# Comments on Hamaker's pair sums: half-spaces, a sphere, two sheets

An atom of body 1 and an atom of body 2 at distance $r$ share the energy $-C/r^6$ with $C>0$. The comments below concern three lines built on this law:

$$W_\infty=-\frac{A}{12\pi D^2},\qquad U\simeq-\frac{AR}{6D}\quad(D\ll R),\qquad W_t=-\frac{A}{12\pi}\left[\frac1{D^2}-\frac2{(D+t)^2}+\frac1{(D+2t)^2}\right].$$

The first is the energy per area of two half-spaces, the second the energy of a sphere of radius $R$ before a half-space, the third the energy per area of two parallel slabs of thickness $t$. In each case $D$ is the smallest distance between the surfaces, and $A=\pi^2C\rho_1\rho_2$ is the Hamaker constant, with $\rho_1,\rho_2$ the numbers of atoms per volume.

The premises are these.

- The energy of a pair does not depend on the other atoms, so pair energies add.
- The law $-C/r^6$ holds at every distance that enters the sum.
- Each body has a uniform, continuous density up to a sharp surface, so sums become integrals.
- The bodies are rigid, so the energy inside each of them is a constant and drops out.
- The gap is empty, and $D>0$.

Energies vanish at infinite separation. Forces $F=-dU/dD$ and pressures $P=-dW/dD$ are positive when they push the bodies apart.

## Comment 1: where three powers of distance go

**Problem 1.** One atom of body 1 sits at height $z$ above a half-space of density $\rho_2$. Find its energy $u(z)$. Which part of the half-space supplies most of it?

**Solution.** Cut the half-space into planes parallel to its surface. A plane of thickness $dx$ at distance $x$ from the atom consists of rings of radius $s$, each with volume $2\pi s\,ds\,dx$ and with all its points at distance $\sqrt{s^2+x^2}$. The rings add up to

$$\int_0^\infty\frac{2\pi s\,ds}{(s^2+x^2)^3}=\left[-\frac{\pi}{2(s^2+x^2)^2}\right]_0^\infty=\frac{\pi}{2x^4}.$$

One plane therefore contributes $-\pi C\rho_2\,dx/(2x^4)$. This intermediate result is worth keeping, because the slabs will need it. Adding the planes from $x=z$ to infinity gives

$$u(z)=-\frac{\pi C\rho_2}{2}\int_z^\infty\frac{dx}{x^4}=-\frac{\pi C\rho_2}{6z^3}.$$

The ring integral runs over two lengths and removes two powers of distance. The depth integral removes the third.

If the depth integral stops at $x=2z$, it yields the fraction $1-(1/2)^3=7/8$ of the total. A surface layer as thick as the atom's height thus supplies seven eighths of the energy. Thickness has to be compared with distance, and this comparison returns in Comments 4 and 5.

## Comment 2: what "per area" counts, and why no factor 1/2 appears

**Problem 2.** Obtain $W_\infty$ from $u(z)$. Justify the counting, and confirm the result by a second way of ordering the pairs.

**Solution.** The total energy of two half-spaces is infinite because their faces are. The finite quantity is the energy between a column of body 1 with unit cross-section and *all* of body 2. If a patch of body 1 consists of $N$ such columns, each pair has its body-1 atom in one column, so the patch has energy $NW_\infty$. Restricting body 2 to the opposite column as well would discard the oblique pairs.

The column holds $\rho_1\,dz$ atoms between heights $z$ and $z+dz$, so

$$W_\infty=\int_D^\infty\rho_1u(z)\,dz=-\frac{\pi C\rho_1\rho_2}{6}\int_D^\infty\frac{dz}{z^3}=-\frac{\pi C\rho_1\rho_2}{12D^2}=-\frac{A}{12\pi D^2}.$$

A factor $1/2$ belongs to a double sum in which both indices run over the same body, since that sum meets each pair twice. Here the first index runs over body 1 and the second over body 2. Each pair is met once.

For the second ordering, sort the pairs of planes by their separation $x$. A plane at depth $a$ in body 1 and a plane at depth $b$ in body 2 are separated by $x=D+a+b$. For fixed $x$, the depth $a$ can take values from $0$ to $x-D$, so the weight of the separation $x$ is $(x-D)\,dx$. With the plane result of Problem 1,

$$W_\infty=-\frac{\pi C\rho_1\rho_2}{2}\int_D^\infty\frac{x-D}{x^4}\,dx=-\frac{\pi C\rho_1\rho_2}{2}\left(\frac1{2D^2}-\frac1{3D^2}\right)=-\frac{\pi C\rho_1\rho_2}{12D^2},$$

as before. The pressure is

$$P_\infty=-\frac{dW_\infty}{dD}=-\frac{A}{6\pi D^3}.$$

Its negative sign means attraction under the stated convention.

## Comment 3: what $D\ll R$ buys for the sphere

**Problem 3.** Find the energy of a sphere of radius $R$ and density $\rho_1$ before a half-space of density $\rho_2$ for any $D>0$. Recover $-AR/(6D)$, and compare how fast the energy and the force approach their near-contact forms.

**Solution.** Slice the sphere parallel to the flat surface. At distance $y$ from the pole nearest to the half-space, the slice is a disc whose squared radius is $R^2-(R-y)^2=y(2R-y)$. All its atoms have height $D+y$, so $u(D+y)$ applies to each:

$$U=-\frac{\pi C\rho_2}{6}\,\rho_1\int_0^{2R}\frac{\pi y(2R-y)}{(D+y)^3}\,dy=-\frac A6\int_0^{2R}\frac{y(2R-y)}{(D+y)^3}\,dy.$$

Put $v=D+y$. The numerator becomes $-v^2+2(R+D)v-D(D+2R)$, and the integral splits into three elementary pieces:

$$-\ln\frac{D+2R}{D}+\frac{4R(R+D)}{D(D+2R)}-\frac{2R(R+D)}{D(D+2R)}.$$

The last two combine to $2R(R+D)/[D(D+2R)]=R/D+R/(D+2R)$. Hence

$$U=-\frac A6\left[\frac RD+\frac R{D+2R}+\ln\frac D{D+2R}\right].$$

When $D/R\to0$, the first term grows as $R/D$, the second tends to $1/2$, and the logarithm grows more slowly than $R/D$. What remains to leading order is $U\simeq-AR/(6D)$.

The derivative is simpler than the energy, because its three terms form a square:

$$F=-\frac{dU}{dD}=-\frac{AR}{6}\left(\frac1D-\frac1{D+2R}\right)^2=-\frac{AR}{6D^2}\left(1+\frac D{2R}\right)^{-2}.$$

With $q=D/R$, the ratios to the near-contact forms are

$$\frac{U}{-AR/(6D)}=1+\frac q{q+2}+q\ln\frac q{q+2},\qquad \frac{F}{-AR/(6D^2)}=\left(1+\frac q2\right)^{-2}.$$

For small $q$ the energy ratio falls short of 1 by $q\ln(2/q)-q/2$ to leading order, and the force ratio by $q$. At $q=$ 0.01 the shortfalls are 4.81 percent for the energy and 0.993 percent for the force. The reason lies in the zero of energy: $U(D)$ collects the force from $D$ out to infinity, including gaps comparable with $R$, where the factor $(1+D/2R)^{-2}$ has dropped well below its contact value of 1.

Two checks close this comment. Near contact, $F\simeq-AR/(6D^2)=2\pi R\,W_\infty(D)$, which ties the sphere to the half-spaces. Far away, $D\gg R$, the bracket in $U$ tends to $4R^3/(3D^3)$, so $U\to-2AR^3/(9D^3)$. This equals the number of atoms in the sphere, $4\pi R^3\rho_1/3$, times $u(D)$, as it must when all the atoms are at nearly the same height.

## Comment 4: the signs in the slab bracket

**Problem 4.** Two parallel slabs have thicknesses $t_1$ and $t_2$ and facing surfaces at distance $D$. Derive their energy per area from $W_\infty$ alone. Show that it is negative, and find its form for sheets much thinner than the gap.

**Solution.** A half-space is a slab plus a remainder, and the remainder is again a half-space, with its surface deeper by the slab's thickness. Start with two half-spaces at gap $D$ and remove what does not belong.

- The pairs of remainder 1 with half-space 2 have gap $D+t_1$. Subtract $W_\infty(D+t_1)$.
- The pairs of half-space 1 with remainder 2 have gap $D+t_2$. Subtract $W_\infty(D+t_2)$.
- The pairs of remainder 1 with remainder 2 have gap $D+t_1+t_2$ and have now been removed twice. Add $W_\infty(D+t_1+t_2)$ once.

The result is

$$W=-\frac A{12\pi}\left[\frac1{D^2}-\frac1{(D+t_1)^2}-\frac1{(D+t_2)^2}+\frac1{(D+t_1+t_2)^2}\right].$$

For $t_1=t_2=t$ the middle terms merge, which explains the coefficient 2 in $W_t$. The step uses additivity of the pair energies and the finiteness of each term, which $D>0$ secures.

The sign of a bracket with mixed signs is not obvious. It becomes so when the pairs of planes are summed directly. Planes at depths $a$ and $b$ contribute $-\pi C\rho_1\rho_2\,da\,db/[2(D+a+b)^4]$, and $\pi C\rho_1\rho_2/2=A/(2\pi)$, so

$$W=-\frac A{2\pi}\int_0^{t_1}\!da\int_0^{t_2}\!\frac{db}{(D+a+b)^4}.$$

The integrand is positive, hence $W<0$ for all thicknesses and gaps. For equal sheets the integrand lies between $(D+2t)^{-4}$ and $D^{-4}$, which gives bounds as well:

$$\left(1+\frac{2t}D\right)^{-4}<\frac{W_t}{W_{\rm thin}}<1,\qquad W_{\rm thin}=-\frac{At^2}{2\pi D^4}.$$

As $t/D\to0$ the lower bound tends to 1, so $W_t\to W_{\rm thin}$. Thin sheets lose attraction as $D^{-4}$, half-spaces as $D^{-2}$. The three terms of the bracket cancel through first order in $t/D$, and the second-order remainder carries the two extra powers.

In the other limit, $t\to\infty$ at fixed $D$, the second and third terms vanish and $W_t\to W_\infty$. The pressure between equal slabs follows by differentiation:

$$P_t=-\frac A{6\pi}\left[\frac1{D^3}-\frac2{(D+t)^3}+\frac1{(D+2t)^3}\right].$$

## Comment 5: which limit to use between the limits

**Problem 5.** For equal slabs, one may replace $W_t$ by $W_\infty$ or by $W_{\rm thin}$. Which is closer at a given $x=D/t$, and how large can the error of the better choice become?

**Solution.** Form the two ratios

$$f(x)=\frac{W_t}{W_\infty}=1-\frac{2x^2}{(1+x)^2}+\frac{x^2}{(2+x)^2},\qquad g(x)=\frac{W_t}{W_{\rm thin}}=\frac{x^2f(x)}6.$$

The first starts at $f(0)=1$ and falls, since

$$f'(x)=4x\left[\frac1{(x+2)^3}-\frac1{(x+1)^3}\right]<0.$$

The second follows from the double integral with lengths measured in units of $t$:

$$g(x)=\int_0^1\!da\int_0^1\!db\left(\frac x{x+a+b}\right)^4.$$

Its integrand rises with $x$ and stays below 1, so $g$ does too. Both replacements therefore overstate the attraction, and the one of smaller magnitude is closer.

Because $W_{\rm thin}/W_\infty=6/x^2$, the two magnitudes are equal at $x=\sqrt6$. Below this value $W_\infty$ is the better choice, and its ratio $f$ falls towards $\sqrt6$. Above it $W_{\rm thin}$ is better, and its ratio $g$ rises away from $\sqrt6$. The worst case is thus $D=\sqrt6\,t$, where $f=g=$ 0.295. The better choice overstates the attraction by at most a factor of 3.39, and at this gap the full bracket is what removes the error.

How closely does each replacement reproduce the energy of two equal slabs as the gap grows relative to their thickness? The ratios $f$ and $g$ are plotted against $x=D/t$, and the higher curve marks the better choice, with a value of 1 meaning exact agreement. The curves cross at $x=\sqrt6$ at a height of only 0.295, and on either side the better ratio climbs towards 1.

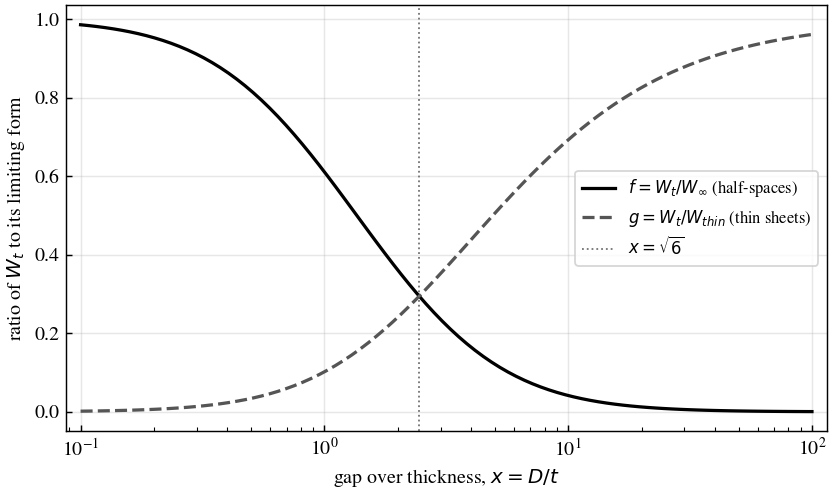

## Comment 6: two thin nitride sheets

**Problem 6.** Two flat, parallel silicon nitride sheets, each 2 nm thick, face each other across an empty gap. Treat them as uniform slabs with an assumed Hamaker constant of 10⁻¹⁹ J. Find the energy per area and the pressure at gaps of 1, 2, 6 and 20 nm, and the work per area needed to widen the gap from the first value to the last.

**Solution.** Insert the values into $W_t$ and $P_t$, and use $f$ and $g$ to judge the two limiting forms.

| $D$ (nm) | $W_t$ (J/m²) | $P_t$ (Pa) | $f=W_t/W_\infty$ | $g=W_t/W_{\rm thin}$ |
|---|---|---|---|---|
| 1 | −0.00217 | −4.95 × 10⁶ | 0.818 | 0.0341 |
| 2 | −4.05 × 10⁻⁴ | −5.22 × 10⁵ | 0.611 | 0.102 |
| 6 | −1.73 × 10⁻⁵ | −9140 | 0.235 | 0.352 |
| 20 | −2.76 × 10⁻⁷ | −50.4 | 0.0416 | 0.693 |

The two limiting forms change places at $D=\sqrt6\,t=$ 4.90 nm. The first two gaps lie below this value, where the half-space form is closer. The last two lie above it, where the thin-sheet form is closer.

An external agent that widens the gap slowly has to balance the attraction, so it applies the pressure $-P_t$ and does the work per area

$$w=-\int_{D_1}^{D_2}P_t\,dD=W_t(D_2)-W_t(D_1).$$

Between the first and the last gap this is 0.00217 J/m². The half-space form would give 0.00265 J/m², because it credits each sheet with material behind its rear face that is not there.

Of the work $w$, 81.3 percent is spent before the gap reaches 2 nm. The energy of separation is thus set mainly by the start of the path, where the sheets act most like half-spaces, while the pressure at the wide end is governed by their finite thickness.

The energies, pressures and work are proportional to the assumed $A$ and belong to this model. The ratios $f$ and $g$ do not contain $A$: they follow from the geometry and the $r^{-6}$ law.